Mechanical gain over static etching: one copper site with two states

1. The site and its rates

Take one site on a copper surface under a polishing slurry. It is either bare or covered by a reacted layer. Three random events, each with a constant probability per unit time, change its state:

formation of the layer, bare → covered, at rate k₁;
abrasion of the layer, covered → bare, at rate k₂;
dissolution of the layer, covered → bare, at rate k₃.

Abrasion and dissolution act independently and in parallel. Either event carries off one layer, which contains a thickness h of copper, and exposes a fresh bare site. Copper leaves by no other path. The rates k₁ and k₃ are positive and are the same with and without the pad. Polishing means k₂ > 0, and static etching means k₂ = 0.

The flux is the mean number of layers removed per site and unit time, so h times the flux is the removal rate. Write J for the steady flux in polishing and J₀ for the steady flux in static etching. The mechanical gain is defined as their difference, ΔJ = J − J₀.

Predict: would a site with a single state be enough to show how the gain depends on formation?

A site that stays covered loses layers at the rate k₂ + k₃. Its gain is k₂, and k₁ does not enter. To make the site wait for a new layer we need a second state, so two states form the smallest model.

2. The steady flux

Let θ be the probability that the site is covered. Formation acts on the bare fraction 1 − θ, and both removal paths act on the covered fraction:

dθ/dt = k₁(1 − θ) − (k₂ + k₃)θ.  (1)

Predict: which coverage makes the right side vanish, and does the pad raise or lower it?

With the abbreviation K = k₁ + k₂ + k₃, the steady coverages in polishing and in static etching are

θₛ = k₁/K,  θ₀ = k₁/(k₁ + k₃).  (2)

The pad lowers the coverage, since K > k₁ + k₃. Multiplying each coverage by the total rate at which a covered site is stripped gives

J = k₁(k₂ + k₃)/(k₁ + k₂ + k₃),  J₀ = k₁k₃/(k₁ + k₃).  (3)

3. The gain

Predict: abrasion removes k₂θₛ layers per unit time. Is the gain equal to this, larger or smaller?

Rewrite (3) as J = k₁ − k₁²/K and J₀ = k₁ − k₁²/(k₁ + k₃). The first terms cancel in the difference, leaving k₁²[1/(k₁ + k₃) − 1/K]. Over a common denominator,

ΔJ = k₁²k₂/[(k₁ + k₃)(k₁ + k₂ + k₃)] = k₂θₛθ₀.  (4)

The gain is smaller than the abraded flux by the factor θ₀. To find the remainder, look at dissolution. Its flux falls from k₃θ₀ to k₃θₛ when the pad acts, and by (2) this loss is

k₃(θ₀ − θₛ) = k₂θₛ(1 − θ₀).

Of the abraded flux, the fraction 1 − θ₀ replaces dissolution that has been lost, and the fraction θ₀ is added removal.

Predict: does the gain grow without bound as k₂ increases?

For small k₂, equation (4) starts with the slope θ₀². For k₂ → ∞ it approaches k₁²/(k₁ + k₃) = k₁ − J₀, and it reaches half this limit at k₂ = k₁ + k₃. The total flux then tends to k₁, because each layer has to form before it can be removed.

4. Lowering the pad

Let the site reach its static steady state, and switch on abrasion at t = 0.

Predict: is the first excess of flux over J₀ above or below the steady gain?

The solution of (1) that starts at θ₀ is θ(t) = θₛ + (θ₀ − θₛ) exp(−Kt). The flux at time t is j(t) = (k₂ + k₃)θ(t), so

j(t) − J₀ = ΔJ + (k₂θ₀ − ΔJ) exp(−Kt).  (5)

The excess starts at k₂θ₀, because the pad meets the static coverage. It then decays with the time constant 1/K to the fraction θₛ of that value.

5. Adding benzotriazole

We represent benzotriazole (BTA) by one assumption: it lowers k₃ and leaves k₁, k₂ and h unchanged.

Predict: with slower dissolution, do J and ΔJ move in the same direction?

Differentiating the rewritten forms of (3) gives

∂J/∂k₃ = k₁²/K²,  ∂J₀/∂k₃ = k₁²/(k₁ + k₃)².

Both derivatives are positive, and the second is the larger. Lowering k₃ therefore reduces both fluxes but takes more from the static one. The polishing flux falls while the gain rises.

For numbers, assume k₁ = 20 s⁻¹, k₂ = 30 s⁻¹ and h = 0.2 nm, with k₃ = 20 s⁻¹ without BTA and k₃ = 0.2 s⁻¹ with it. All are assumed parameters, and the results are those of the model. Each line gives the value without BTA, then the value with BTA.

Static coverage θ₀: 0.500; 0.990
Polishing coverage θₛ: 0.286; 0.398
Static etch rate hJ₀: 2 nm/s; 0.0396 nm/s
Polishing rate hJ: 2.86 nm/s; 2.41 nm/s
Abraded part hk₂θₛ: 1.71 nm/s; 2.39 nm/s
Gain hΔJ: 0.857 nm/s; 2.37 nm/s
Time constant 1/K: 0.0143 s; 0.0199 s

The inhibitor divides the static etch rate by 50.5. It lowers the polishing rate by 15.8 percent and multiplies the gain by 2.76.

As k₃ falls, the static etch rate drops toward zero while the polishing rate levels off, so the gain rises until it makes up nearly all of the removal. The plot shows these three rates and the abraded part hk₂θₛ against k₃, at fixed k₁ = 20 s⁻¹, k₂ = 30 s⁻¹ and h = 0.2 nm, with the values of k₃ with and without BTA marked. The gain lies below the abraded part by the factor θ₀, and the two almost coincide with BTA, where there is little dissolution left for abrasion to replace.

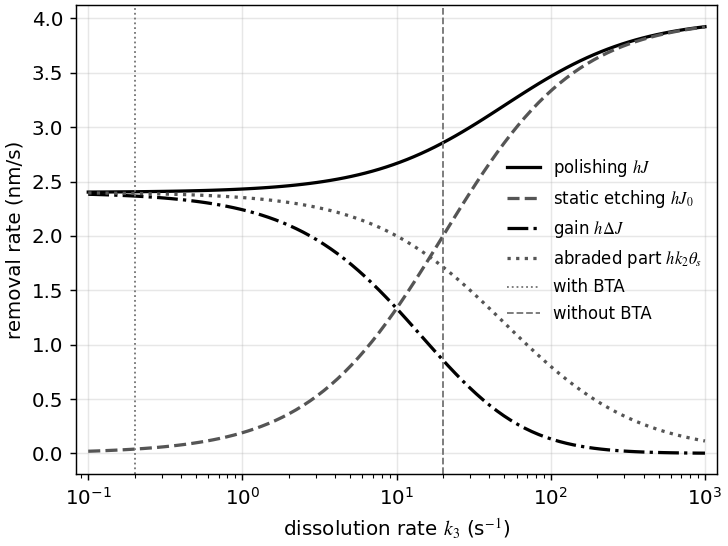

Predict: which of these rates flattens a step in the copper?

Suppose that the pad abrades the raised area at constant k₂ and does not reach the recess until the step is gone, and that both areas are in their steady states. Their mean heights fall at hJ and hJ₀, so the step shrinks at hΔJ. A step of height H disappears after the time H/(hΔJ). In that time the recess loses the thickness

HJ₀/ΔJ = Hk₃K/(k₁k₂).  (6)

For an assumed H = 100 nm, flattening without BTA takes 117 s and costs 233 nm of copper in the recess. With BTA it takes 42.3 s and costs 1.67 nm.

6. Comparison with the general statement

Predict: does (4) survive if the layer forms through several steps?

Let the time from stripping to completion of the next layer have any distribution with a finite positive mean τ that does not depend on the pad. Let successive cycles be independent and identically distributed, and let abrasion and dissolution act on the completed layer alone, at the constant rates k₂ and k₃. The layer then survives for a time t with probability exp[−(k₂ + k₃)t], so its mean life is 1/(k₂ + k₃).

Each cycle removes one layer. By the elementary renewal theorem, the long-time flux for such cycles is the reciprocal of their mean duration:

J = 1/[τ + 1/(k₂ + k₃)].  (7)

Setting k₁ = 1/τ turns (7) into the first of equations (3), and k₂ = 0 gives the second. Equation (4) follows by subtraction. Since means add, the same flux per site holds for a surface of many such sites.

Check this with three states. A bare site is oxidised at rate u, the oxidised site becomes covered at rate v, and the covered site is stripped at rate k₂ + k₃. In the steady state the same flux J passes through all three steps, so the three probabilities are J/u, J/v and J/(k₂ + k₃). They sum to 1, which gives (7) with τ = 1/u + 1/v.

Assume u = 30 s⁻¹ and v = 60 s⁻¹, so that 1/τ = 20 s⁻¹, equal to the k₁ used above. With BTA, the three-state balance equations give a gain of 11.8 s⁻¹ per site, and the two-state formula (4) gives 11.8 s⁻¹. Under the premises of this section, the two-state site reproduces the steady gain of any formation mechanism with the same mean formation time.